\section*{How the correlation energy of a global hybrid responds to a change of parameter}

A global hybrid functional treats a fraction $a$ of the exchange energy with the nonlocal Fock operator and leaves the rest to a density functional. The correlation part of that functional differs from the Kohn--Sham (KS) correlation energy by a shift that depends on $a$. Consider a model of the process gas N$_2$ at its equilibrium bond length. In which direction, and by how much, does the shift move when we
\begin{enumerate}
\item double the Fock fraction,
\item screen the electron repulsion,
\item strengthen the coupling across the bond,
\item stretch the bond,
\item raise the on-site repulsion in the bond region?
\end{enumerate}

\subsection*{The remainder functional}

The nuclei are fixed, the electrons are nonrelativistic and even in number, and $0\le a\le1$. Let $\hat T$ be the kinetic energy and $\hat W$ the electron repulsion. Every Slater determinant $\Phi$ below is closed-shell: each occupied spatial orbital holds two electrons of opposite spin. Define two searches at fixed density $n$, whose minima are taken to exist:
\begin{equation}
F[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat W|\Psi\rangle,\qquad
F_a[n]=\min_{\Phi\to n}\langle\Phi|\hat T+a\hat W|\Phi\rangle .
\end{equation}
The first runs over all antisymmetric wavefunctions, the second over determinants. At $a=0$ the minimiser is the KS determinant $\Phi_0$, and $F_0=T_s$. With $U$ the Hartree energy, the exchange and correlation energies are defined by $\langle\Phi_0|\hat W|\Phi_0\rangle=U+E_x$ and $F=T_s+U+E_x+E_c$.

Generalised Kohn--Sham (GKS) theory introduces the remainder $R_a=F-F_a$. The ground-state energy in an external potential $v$ is then
\begin{equation}
E=\min_\Phi\Big\{\langle\Phi|\hat T+a\hat W|\Phi\rangle+R_a[n_\Phi]+\int v\,n_\Phi\,d^3r\Big\},
\end{equation}
because minimising first at fixed density restores $F_a+R_a=F$. Inserting the definitions gives
\begin{equation}\label{eq:rem}
R_a=(1-a)(U+E_x)+E_c-D_a,\qquad D_a=F_a-T_s-a(U+E_x).
\end{equation}
The determinant $\Phi_0$ is a trial state in the search for $F_a$, with the value $T_s+a(U+E_x)$. Hence $D_a\le0$. The correlation energy that belongs to the hybrid is $E_c-D_a$, and we call $-D_a\ge0$ the \emph{correlation shift}. The determinant lowers its energy by relaxing at fixed density, and the remainder adds the same amount back, so that $E$ is independent of $a$.

As a minimum of functions linear in $a$, $D_a$ is concave in $a$. Together with $D_0=0$ this gives $-D_{2a}\ge-2D_a$: doubling the Fock fraction at least doubles the shift.

\subsection*{The shift to second order}

Let $\Phi_0$ be the nondegenerate ground state of a local KS potential, and let the minimiser vary smoothly with $a$. The KS spin orbitals $\chi$ have energies $\varepsilon$; the index $i$ labels occupied and $b$ empty ones. The Fock operator $\hat v_x^F$ acts within each spin, with a kernel equal to minus the pair repulsion times the density matrix of that spin in $\Phi_0$.

A nearby determinant has occupied orbitals $\chi_i+\sum_b c_{bi}\chi_b$, to first order in the amplitudes $c_{bi}$. At fixed density the expectation value of any local potential is a constant. We may therefore add the KS potential to $\hat T$, and subtract from $\hat W$ the Hartree potential and an arbitrary local potential $w$. The change of $\langle\hat T+a\hat W\rangle$ from its value in $\Phi_0$ becomes
\begin{equation}
\sum_{i,b}(\varepsilon_b-\varepsilon_i)|c_{bi}|^2
+2a\,\mathrm{Re}\sum_{i,b}c_{bi}^*\langle b|\hat v_x^F-w|i\rangle+O(c^3,ac^2).
\end{equation}
Completing the square gives $c_{bi}=-a\langle b|\hat v_x^F-w|i\rangle/(\varepsilon_b-\varepsilon_i)$. These amplitudes must leave the density unchanged to first order, which fixes $w=v_x$ through
\begin{equation}\label{eq:oep}
\mathrm{Re}\sum_{i,b}\chi_i^*(\mathbf r)\chi_b(\mathbf r)\,
\frac{\langle b|\hat v_x^F-v_x|i\rangle}{\varepsilon_b-\varepsilon_i}=0 .
\end{equation}
This is the optimised-effective-potential equation, which defines the local exchange potential $v_x$ up to a constant. Substituting the amplitudes gives
\begin{equation}\label{eq:singles}
D_a=-a^2S+O(a^3),\qquad
S=\sum_{i,b}\frac{|\langle i|v_x-\hat v_x^F|b\rangle|^2}{\varepsilon_b-\varepsilon_i}.
\end{equation}
The quantity $-S$ is the single-excitation term of second-order G\"orling--Levy perturbation theory.

Equation~(\ref{eq:oep}) is also the condition that the sum $S$ be least with respect to the local potential. Thus $v_x$ is a weighted least-squares fit to the Fock operator, and $S$ is the misfit. A local addition to $\hat v_x^F$ is absorbed by the fit and leaves $S$ unchanged.

Two cases have no misfit. In a two-electron singlet the density fixes the modulus of the single orbital, so every admitted determinant has $\langle\hat W\rangle=U/2$ and $D_a=0$ for all $a$. In a uniform gas with filled shells of plane waves in a periodic box, $\hat v_x^F$ is diagonal in momentum and $v_x$ is constant, so $S=0$. A model with a nonzero shift therefore needs more than one electron pair.

\subsection*{A four-electron model of the molecule}

We represent N$_2$ by four active electrons on four sites, numbered 1 to 4 along the bond axis. All parameters are assumed, and the results belong to this model. The nuclei are a distance $L$ apart, and each lies midway between two sites of spacing $d$. The site distances are $r_{12}=r_{34}=d$, $r_{13}=r_{24}=L$, $r_{23}=L-d$ and $r_{14}=L+d$.

The kinetic energy is a symmetric tight-binding matrix $h$ with $h_{12}=h_{34}=-t$ within the atoms, $h_{23}=-t_b$ across the bond, and zeros elsewhere. Two electrons on sites $p$ and $q$, equal or different, repel with the energy
\begin{equation}
V_{pq}=\frac{e^2}{4\pi\epsilon_0\sqrt{r_{pq}^2+s^2}} .
\end{equation}
The assumed values are $L=1.1$~\AA{} for the equilibrium length, $d=0.5$~\AA, $s=1.0$~\AA, $t=6$~eV and $t_b=5$~eV. On stretching, $t_b$ varies as $e^{-L/\ell}$ with an assumed $\ell=1.0$~\AA.

The density is now the set of site occupations $n_p$, and a local potential is a diagonal matrix. We hold $n_p=1$ on every site throughout. The density matrix $P$ of one spin is a projector with $n_p=2P_{pp}$, and
\begin{equation}
\langle\hat T\rangle=2\,\mathrm{tr}(hP),\qquad
\langle\hat W\rangle=U-\sum_{p,q}V_{pq}|P_{pq}|^2,\qquad
(\hat v_x^F)_{pq}=-V_{pq}P_{pq}.
\end{equation}

\paragraph{The full search.}
Write $P=(1+Q)/2$. Then $Q$ is Hermitian with zero diagonal, and $Q^2=1$. Each row has unit length, and comparing rows gives $|Q_{12}|=|Q_{34}|$, $|Q_{13}|=|Q_{24}|$ and $|Q_{14}|=|Q_{23}|$. The kinetic energy is at least $-4t|Q_{12}|-2t_b|Q_{23}|$. Since $V_{12}>V_{13}$, moving weight from $|Q_{13}|^2$ to $|Q_{12}|^2$ lowers both this bound and the exchange energy. We may therefore set $Q_{13}=0$, and the bound is reached by
\begin{equation}
Q=\begin{pmatrix}
0&\cos\phi&0&-\sin\phi\\
\cos\phi&0&\sin\phi&0\\
0&\sin\phi&0&\cos\phi\\
-\sin\phi&0&\cos\phi&0
\end{pmatrix},\qquad 0\le\phi\le\frac{\pi}{2}.
\end{equation}
Introduce
\begin{equation}
\Delta=\sqrt{4t^2+t_b^2},\qquad \tan\phi_0=\frac{t_b}{2t},\qquad
\kappa=V_{12}-\frac{V_{23}+V_{14}}{2}.
\end{equation}
The kinetic energy is $-2\Delta\cos(\phi-\phi_0)$, so $\phi_0$ describes the KS determinant. The exchange energy is a constant plus $\kappa\sin^2\phi$. Therefore
\begin{equation}\label{eq:full}
D_a=\min_\phi\Big\{2\Delta\,[1-\cos(\phi-\phi_0)]+a\kappa\,(\sin^2\phi-\sin^2\phi_0)\Big\}.
\end{equation}
The kinetic term acts as a spring of stiffness set by $\Delta$. For $\kappa>0$ exchange pulls against it towards smaller $\phi$, which weakens the density-matrix elements between the atoms.

\paragraph{The sum over single excitations.}
Use the even ($g$) and odd ($u$) combinations of the outer sites 1, 4 and of the inner sites 2, 3, and put $\theta=\pi/4-\phi_0/2$. In components (outer, inner), the occupied and empty $g$ orbitals are $(\sin\theta,\cos\theta)$ and $(\cos\theta,-\sin\theta)$, with energies $(-t_b\mp\Delta)/2$. The $u$ orbitals are $(\cos\theta,\sin\theta)$ and $(\sin\theta,-\cos\theta)$, with energies $(t_b\mp\Delta)/2$. Parity forbids matrix elements between $g$ and $u$, so every contributing denominator is $\Delta$.

Try $v_{x,p}=-V_{pp}/2$, the diagonal of the Fock matrix. The element of $\hat v_x^F-v_x$ between occupied and empty orbital is then $-\tfrac14\kappa\sin2\phi_0$ for $g$ and $+\tfrac14\kappa\sin2\phi_0$ for $u$. The products $\chi_i\chi_b$ are the same for both parities, so the two terms cancel in Eq.~(\ref{eq:oep}), which confirms the trial potential. Two parities and two spins give four equal contributions:
\begin{equation}\label{eq:S}
S=\frac{\kappa^2\sin^22\phi_0}{4\Delta}=\frac{4\kappa^2t^2t_b^2}{(4t^2+t_b^2)^{5/2}} .
\end{equation}

As a check, expand the braces of Eq.~(\ref{eq:full}) in $x=\phi-\phi_0$. They become $(\Delta+a\kappa\cos2\phi_0)x^2+a\kappa x\sin2\phi_0+O(x^4,ax^3)$, and minimising gives
\begin{equation}\label{eq:cubic}
-D_a=a^2S\,[1-\gamma+O(a^2)],\qquad \gamma=\frac{a\kappa\cos2\phi_0}{\Delta}.
\end{equation}
This reproduces $S$ and supplies the next order.

\paragraph{Reference point.}
The assumed parameters give $\Delta=13$~eV, $\kappa=2.89$~eV and $S=81.0$~meV. At $a=0.25$ the second-order shift is $a^2S=5.06$~meV. With $\gamma=0.0391$, Eq.~(\ref{eq:cubic}) lowers it to 4.86~meV, and numerical minimisation of Eq.~(\ref{eq:full}) gives 4.87~meV.

\subsection*{Predictions by reasoning}

Each prediction is a ratio of the new shift to the reference shift.

\paragraph{1. Double the Fock fraction.}
The pull of exchange doubles while the spring stays the same. The displacement doubles too, so the energy gained grows by a factor of 4. Since $\gamma$ is positive and proportional to $a$, the full ratio should lie below 4, and concavity keeps it above 2.

\paragraph{2. Screen the repulsion.}
Divide every $V_{pq}$ by a dielectric constant $\epsilon_r=2$. The KS determinant is unchanged, and $D_a$ depends on the repulsion through the product $a\hat W$. Screening is thus equivalent to replacing $a$ by $a/\epsilon_r$. The predicted ratio is $1/\epsilon_r^2=0.250$, and the smaller $\gamma$ should put the full ratio above this value.

\paragraph{3. Strengthen the bond coupling.}
Raise $t_b$ by 10\% at fixed geometry. The matrix elements grow with $\sin2\phi_0$, which raises $S$, while the denominator $\Delta$ also grows, which lowers it. Equation~(\ref{eq:S}) gives the balance:
\begin{equation}
\eta=\frac{\partial\ln S}{\partial\ln t_b}=2-5\sin^2\phi_0 .
\end{equation}
The sensitivity $\eta$ is positive for $t_b<\sqrt{8/3}\,t$ and negative above that value. Here $\eta=1.26$, so the shift rises, by the estimated ratio $1+\eta\,\delta t_b/t_b=1.13$.

\paragraph{4. Stretch the bond.}
Increase $L$ by $\delta L=0.05$~\AA. The coupling $t_b$ falls, which by the previous result lowers the shift. The repulsions $V_{23}$ and $V_{14}$ also fall while $V_{12}$ stays fixed, so $\kappa$ grows and raises the shift. The two effects combine as
\begin{equation}
\frac{d\ln S}{dL}=\frac{2\kappa'}{\kappa}-\frac{\eta}{\ell},\qquad
\kappa'=\frac{e^2}{8\pi\epsilon_0}\sum_{r=L\pm d}\frac{r}{(r^2+s^2)^{3/2}} .
\end{equation}
The first term is 3.07~\AA$^{-1}$ and the subtracted term is 1.26~\AA$^{-1}$. The growth of $\kappa$ wins, and the estimated ratio is $1+\delta L\,d\ln S/dL=1.09$. The slope would change sign for a decay length $\ell$ below $\eta\kappa/(2\kappa')=0.410$~\AA.

\paragraph{5. Raise the on-site repulsion.}
Add $\delta V=2$~eV to $V_{22}$ and $V_{33}$. The Fock matrix changes by $-\delta V/2$ on two diagonal entries. This is a local potential, which $v_x$ absorbs, so the predicted ratio is 1. It holds at every order in $a$, because Eq.~(\ref{eq:full}) contains no $V_{pp}$.

If $v_x$ were left at its old value, each of the four matrix elements would gain $\tfrac14\delta V\cos\phi_0$. The cross terms would cancel between $g$ and $u$, and the sum would rise by $\delta V^2\cos^2\phi_0/(4\Delta)=65.5$~meV, or 81\% of $S$. That increase would come from a relaxation that moves charge between the sites, which the search at fixed density excludes.

\subsection*{Answers by calculation}

The table compares each prediction with the ratio from the second-order formula, Eq.~(\ref{eq:S}), and with the ratio from the full search, Eq.~(\ref{eq:full}), both evaluated at the changed parameters. The last column is the shift from the full search.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & Predicted & Second order & Full search & $-D_a$ (meV)\\
\hline
Reference & 1 & 1 & 1 & 4.87\\
1. Fock fraction doubled & 4 & 4 & 3.850 & 18.7\\
2. Repulsion screened & 0.250 & 0.250 & 0.255 & 1.24\\
3. Coupling raised & 1.126 & 1.121 & 1.125 & 5.47\\
4. Bond stretched & 1.091 & 1.087 & 1.082 & 5.26\\
5. On-site repulsion raised & 1 & 1 & 1 & 4.87\\
\hline
\end{tabular}
\end{center}

Every predicted direction is confirmed, and each predicted ratio lies within 5\% of the full one. The full ratio falls below 4 in the first case and above $1/\epsilon_r^2$ in the second, as the sign of $\gamma$ indicated.

Does a stronger coupling across the bond always raise the shift? The plot shows $-D_a$ from the full search and its second-order value $a^2S$ against $t_b$, for $a=0.25$ and $a=0.50$ at fixed $t=6$~eV and $\kappa=2.89$~eV: the shift rises through the reference point, peaks near $t_b=\sqrt{8/3}\,t=9.80$~eV, where $\eta$ changes sign, and then falls. Doubling the Fock fraction roughly quadruples the shift over the whole range, and on the rising side, where $\gamma>0$, the second-order formula lies slightly too high.

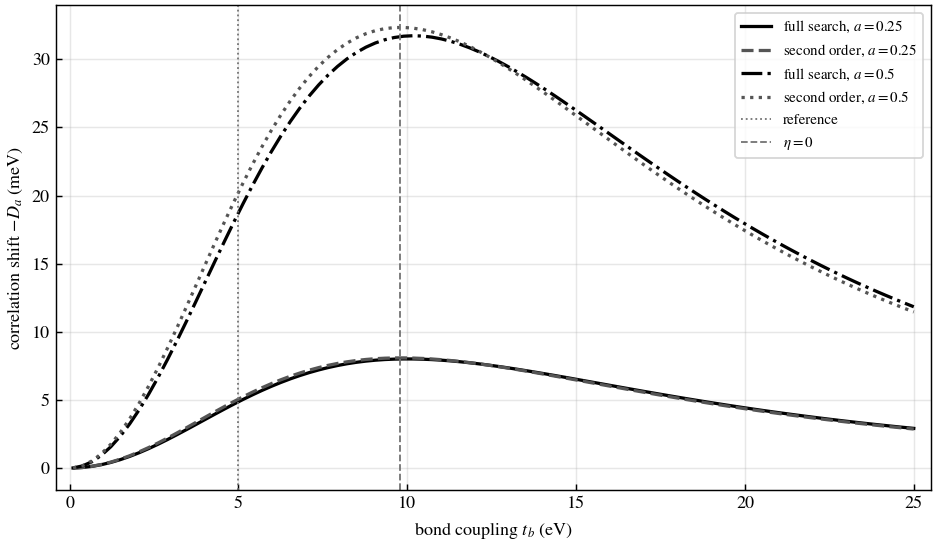

By Eq.~(\ref{eq:rem}), a hybrid that keeps the KS correlation energy $E_c$ and omits $-D_a$ assigns the energy $F+D_a$ to a density in place of $F$. Its energy at the model density is therefore too low by the entry in the last column. In an energy difference the change of that entry remains: at $a=0.25$ such a hybrid underestimates the energy of the stretched model, relative to the reference geometry, by 0.40~meV.